C-CONDITIONS FOR A GENERAL MODEL SPACE

1. Conventions and result

We consider N electrons in a finite orthonormal set of spin orbitals, with creation operators f†_p, annihilation operators f_p and a Hermitian Hamiltonian H. The model space is spanned by M selected determinants |μ⟩, the references, and P projects onto it. It is complete if it contains all distributions of the active electrons over a set of active spin orbitals, the other occupations being fixed. A general model space is any selection of determinants.

Fix one reference |μ⟩. The labels i, j denote its occupied spin orbitals (holes), and a, b its empty ones (particles). An excitation I consists of holes i < j < … and equally many particles a < b < …, and their number is the rank |I| ≥ 1. Its operator is

  X_I = X_i^a X_j^b ⋯,  with X_i^a = f†_a f_i.

The states |I⟩ = X_I|μ⟩, together with |μ⟩, form an orthonormal basis. Holes and particles are different orbitals, so all the f_i and f†_a anticommute. Hence the X_I commute, a product of them vanishes if an index repeats, and

  X_i^b X_j^a = −X_i^a X_j^b.  (1)

The state-universal (Jeziorski–Monkhorst) wave operator gives each reference its own cluster operator:

  Ω = Σ_μ exp(T_μ)|μ⟩⟨μ|,  T_μ = Σ_I t_I X_I.  (2)

The excitations and amplitudes depend on μ, and we suppress that label. An excitation is internal if |I⟩ is another reference up to sign, and external otherwise. Intermediate normalization means PΩ = P, that is,

  P exp(T_μ)|μ⟩ = |μ⟩ for every μ.  (3)

A partition π of I divides its holes and particles among k smaller or equal excitations B_1, …, B_k, called blocks, whose order is immaterial. Its sign s(π) = ±1 is defined by X_B1 ⋯ X_Bk = s(π) X_I. The sum of the disconnected products of I is

  d_I = Σ_(π with k ≥ 2) s(π) t_B1 ⋯ t_Bk.

Result. Intermediate normalization holds if and only if

  t_I = −d_I for every internal I.  (4)

These are the C-conditions. For an internal single and an internal double they read

  t_i^a = 0,
  t_ij^ab = −(t_i^a t_j^b − t_i^b t_j^a).  (5)

They cancel the disconnected term that carries the reference energy into the off-diagonal effective Hamiltonian (section 2). For two noninteracting fragments with a product model space, and with all products of the chosen fragment eigenvectors as target states, the untruncated amplitudes are connected, meaning that none spans both fragments. Without the product structure this can fail (section 3).

Below, Σ′ runs over the ordered splittings of I into two blocks J and K, with X_J X_K = s(J,K) X_I.

2. First derivation: expanding and projecting the exponential

Step 1. Expand. Each factor of T_μ empties at least one of the N occupied orbitals, so the series exp(T_μ) = Σ_k (T_μ)^k/k! ends by k = N. A term of (T_μ)^k is proportional to X_I when its k factors form a partition of I. The factors are distinct and commute, so each partition occurs k! times with the same sign, which cancels the 1/k!. Therefore

  exp(T_μ) = 1 + Σ_I c_I X_I,  c_I = t_I + d_I.  (6)

The c_I are the configuration interaction coefficients of exp(T_μ)|μ⟩.

Step 2. Project. P keeps |μ⟩ and the internal determinants:

  P exp(T_μ)|μ⟩ = |μ⟩ + Σ_(I internal) c_I |I⟩.

These determinants are linearly independent. Thus (3) holds if and only if every internal c_I vanishes, and by (6) this is (4).

Step 3. Solve by rank. Every amplitude in d_I has a rank below |I|. Taken in order of increasing rank, the conditions therefore fix all internal amplitudes uniquely in terms of the external ones.

A single has no partition with k ≥ 2, so its d_I is zero. A double has two such partitions, (i→a, j→b) and (i→b, j→a), whose signs are +1 and −1 by (1). This gives (5). For a triple, d_I contains nine products of a single with a double and six products of three singles.

In a complete model space an internal excitation moves electrons among active orbitals, so each of its blocks is internal too. Induction on the rank then makes every internal amplitude zero. In an incomplete model space the blocks can be external, and d_I need not vanish.

Step 4. Form the state-universal equations. We require H to map the span of the vectors exp(T_μ)|μ⟩ into itself. This is the Bloch equation HΩ = ΩH_eff, where H_eff acts in the model space. Applying P and using PΩ = P gives

  H_eff(ν,μ) = ⟨ν|H exp(T_μ)|μ⟩.  (7)

Define G_μ = exp(−T_μ) H exp(T_μ). Apply the Bloch equation to |μ⟩, multiply by exp(−T_μ) and project onto an external ⟨I|. The term ν = μ drops out because ⟨I|μ⟩ = 0, leaving

  ⟨I|G_μ|μ⟩ = Σ_(ν ≠ μ) ⟨I|exp(−T_μ) exp(T_ν)|ν⟩ H_eff(ν,μ).  (8)

There is one equation (8) for each external amplitude and one condition (4) for each internal amplitude.

Step 5. Identify the cancelled term. The Baker–Campbell–Hausdorff expansion gives

  G_μ = H + [H, T_μ] + (1/2)[[H, T_μ], T_μ] + ⋯.

Since the X_I commute with one another, every T_μ in a surviving term is contracted with H. The numbers h_0 = ⟨μ|G_μ|μ⟩ and h_I = ⟨I|G_μ|μ⟩ are thus connected expressions in H and the amplitudes. We call h_0 the reference energy. Now write

  H exp(T_μ)|μ⟩ = exp(T_μ) G_μ|μ⟩ = (1 + Σ_J c_J X_J)(h_0 + Σ_K h_K X_K)|μ⟩.

The coefficient of |I⟩ is

  ⟨I|H exp(T_μ)|μ⟩ = h_I + Σ′ s(J,K) c_J h_K + (t_I + d_I) h_0.  (9)

For internal I this is an off-diagonal element of (7), up to the sign relating |I⟩ to the reference. The last term is an excitation coefficient multiplied by a separate energy factor, and (4) cancels it. The middle sum remains.

Adding a constant E_s to H, such as the energy of a distant spectator, raises h_0 by E_s and leaves every h_I unchanged. With the C-conditions, the coupling between references is therefore independent of E_s. If we set t_I = 0 and still used (7), that coupling would shift by d_I E_s.

3. Second derivation: taking the logarithm of the eigenvectors

This route starts from solutions of the Schrödinger equation and extracts the amplitudes from them.

Step 1. Build normalized combinations. Choose M eigenvectors Ψ_m of H, with energies E_m, such that the M × M matrix U(μ,m) = ⟨μ|Ψ_m⟩ is invertible. Define

  χ_μ = Σ_m Ψ_m U⁻¹(m,μ).  (10)

Then ⟨ν|χ_μ⟩ = δ_νμ, or Pχ_μ = |μ⟩. Because U is invertible, no other combination of the chosen eigenvectors has this projection. Applying H to (10) and substituting Ψ_m = Σ_ν χ_ν U(ν,m) gives

  Hχ_μ = Σ_ν χ_ν H_eff(ν,μ),  H_eff = U E U⁻¹,  (11)

where E is the diagonal matrix of the E_m. So Ω = Σ_μ χ_μ⟨μ| solves the Bloch equation, and H_eff has the chosen energies as its eigenvalues.

Step 2. Take the logarithm. Write χ_μ = (1 + C)|μ⟩, with C = Σ_I c_I X_I and c_I = ⟨I|χ_μ⟩. By step 1, c_I = 0 for internal I. Since C^(N+1) = 0, the series

  T_μ = ln(1 + C) = C − C²/2 + C³/3 − ⋯  (12)

terminates. Logarithm and exponential are mutually inverse on these commuting nilpotent operators. Hence (12) is the unique cluster operator with exp(T_μ)|μ⟩ = χ_μ.

Step 3. Differentiate. Introduce a parameter z through C(z) = Σ_I z^|I| c_I X_I. Ranks add under multiplication, so

  T(z) = ln(1 + C(z)) = Σ_I z^|I| t_I X_I.

All factors commute, and differentiation gives dC/dz = (dT/dz)(1 + C(z)). At z = 1 the coefficient of X_I is

  |I| c_I = |I| t_I + Σ′ s(J,K) |J| t_J c_K.  (13)

Step 4. Solve the recursion. At rank 1 the sum is empty, so c_i^a = t_i^a. At rank 2 there are four ordered splittings, equal in pairs:

  2 c_ij^ab = 2 t_ij^ab + 2(t_i^a t_j^b − t_i^b t_j^a).

Setting the internal coefficients to zero gives (5).

For general rank, suppose that c_K = t_K + d_K for all ranks below |I|. Each c_K in (13) is then a sum over all partitions of K. The sum Σ′ becomes a sum over the partitions of I with at least two blocks, one block J being marked. The sign s(J,K) and the sign of the partition of K multiply to s(π).

A given partition occurs once for each choice of the marked block, with weight |J|. The ranks of its blocks add up to |I|, so the whole sum equals |I| d_I. Dividing (13) by |I| gives c_I = t_I + d_I and completes the induction. For internal I we have c_I = 0, and (4) follows.

Step 5. Separate two fragments. Let H = H_A + H_B, where the fragments have disjoint orbitals and fixed electron numbers. Take as references all products of a reference of A with a reference of B. Take as eigenvectors all products of the chosen fragment eigenvectors. Each fragment's model space may be incomplete.

Then U = U_A ⊗ U_B, so (10) factorizes and 1 + C = (1 + C_A)(1 + C_B). The logarithm of a product of commuting factors is a sum, and the energies add. Equations (12) and (11) therefore give

  T_μ = T_A + T_B,
  H_eff = H_eff,A ⊗ 1 + 1 ⊗ H_eff,B.  (14)

No amplitude spans both fragments, and no element of H_eff changes the references of both at once. In this sense the solution of the state-universal equations is connected.

Step 6. Drop the product structure. Let A hold one electron, with eigenvectors |i⟩ + x|a⟩ and |a⟩ − x|i⟩. Let B hold one electron, with eigenvectors |j⟩ + y|b⟩ and |b⟩ − y|j⟩. Here x and y are real and nonzero, and x²y² ≠ 1. Select the references |ij⟩ and |ab⟩ and the eigenvectors

  Ψ_1 = |ij⟩ + x|aj⟩ + y|ib⟩ + xy|ab⟩,
  Ψ_2 = xy|ij⟩ − y|aj⟩ − x|ib⟩ + |ab⟩.

For the reference |ij⟩, equation (10) gives χ = (Ψ_1 − xyΨ_2)/(1 − x²y²). Its amplitudes are

  t_i^a = x(1 + y²)/(1 − x²y²),
  t_j^b = y(1 + x²)/(1 − x²y²),
  t_ij^ab = −t_i^a t_j^b ≠ 0.

The C-condition holds, yet the double amplitude spans two noninteracting fragments, and the single on A depends on B. The C-conditions alone thus do not guarantee connected amplitudes.

4. Worked example: a model vacancy

Represent a vacancy in a semiconductor by four orthonormal dangling-bond orbitals, placed on a ring in the order 1, 3, 2, 4. Two spin-up electrons in these orbitals have six determinants. With n_p = f†_p f_p, i = 1, 2 and a = 3, 4, take

  H = Δ(n_3 + n_4) + V(n_1 + n_2)(n_3 + n_4) − Σ_ia w_ia (f†_a f_i + f†_i f_a).

All parameters are assumed, and the results belong to this model. The level offset is Δ = 0.1 eV and the neighbour repulsion is V = 1.5 eV. The hopping energies are w_13 = 0.5 eV, w_14 = 0.2 eV, w_23 = 0.3 eV and w_24 = 0.4 eV.

Select the two determinants without repulsion, |12⟩ = f†_1 f†_2|vac⟩ and |34⟩ = f†_3 f†_4|vac⟩, where |vac⟩ is the empty state. From either reference the four singles are external and the double is internal.

Following the second route, diagonalization gives the two lowest energies, −0.352 eV and −0.0323 eV. Equations (10) and (12) then give, for |12⟩,

  t_1^3 = 0.2517,  t_2^4 = 0.1941,
  t_1^4 = 0.1192,  t_2^3 = 0.1687,
  t_12^34 = −0.0287.

Following the first route, the same singles give d_I = t_1^3 t_2^4 − t_1^4 t_2^3 = 0.0287, so (5) reproduces the double amplitude. Treating |34⟩ in the same way and evaluating (7) gives

  H_eff(12,12) = −0.278 eV,  H_eff(12,34) = −0.141 eV,
  H_eff(34,12) = −0.128 eV,  H_eff(34,34) = −0.106 eV.

The eigenvalues of this matrix are −0.352 eV and −0.0323 eV, equal to the two chosen energies.

In (9), the element H_eff(34,12) consists of h_I = −0.108 eV and a middle sum of −0.0203 eV, while the last term is zero. Adding E_s = 10 eV to H leaves this element unchanged. With the same singles and t_12^34 set to zero, it would shift by 0.287 eV.

The coupling stays at −0.128 eV when the C-condition holds, whereas with t_12^34 = 0 it rises with slope d_I = 0.0287 and changes sign at E_s = 4.26 eV. Both lines show H_eff(34,12) from (7) against the spectator energy E_s, with Δ, V, the hopping energies and the four singles fixed at the values above.

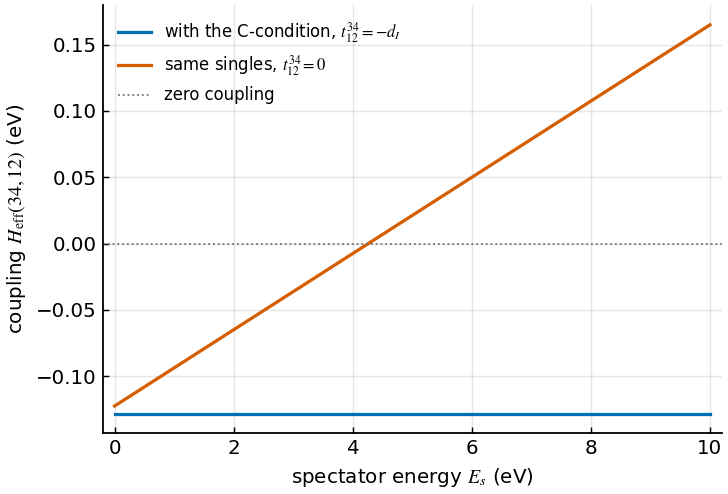

5. What each route assumes

Both routes assume a finite orthonormal orbital basis, single determinants as references, and a separate cluster operator of pure excitations for each reference.

The first route takes the ansatz (2) and the normalization (3) as premises. Its proof of (4) uses no property of H and holds for any external amplitudes, including a truncated set. An internal amplitude with nonzero d_I must then be kept even if its rank exceeds the truncation rank. The passage to (7) and (8) assumes that the Bloch equation has a solution of the form (2). The cancellation in (9) holds for any amplitudes that obey (4).

The second route assumes M eigenvectors of H with linearly independent projections onto the model space, and it keeps excitations of all ranks. From these premises it constructs the solution and shows that it is unique for the chosen eigenvectors. The additivity (14) further assumes noninteracting fragments, a product model space and product eigenvectors.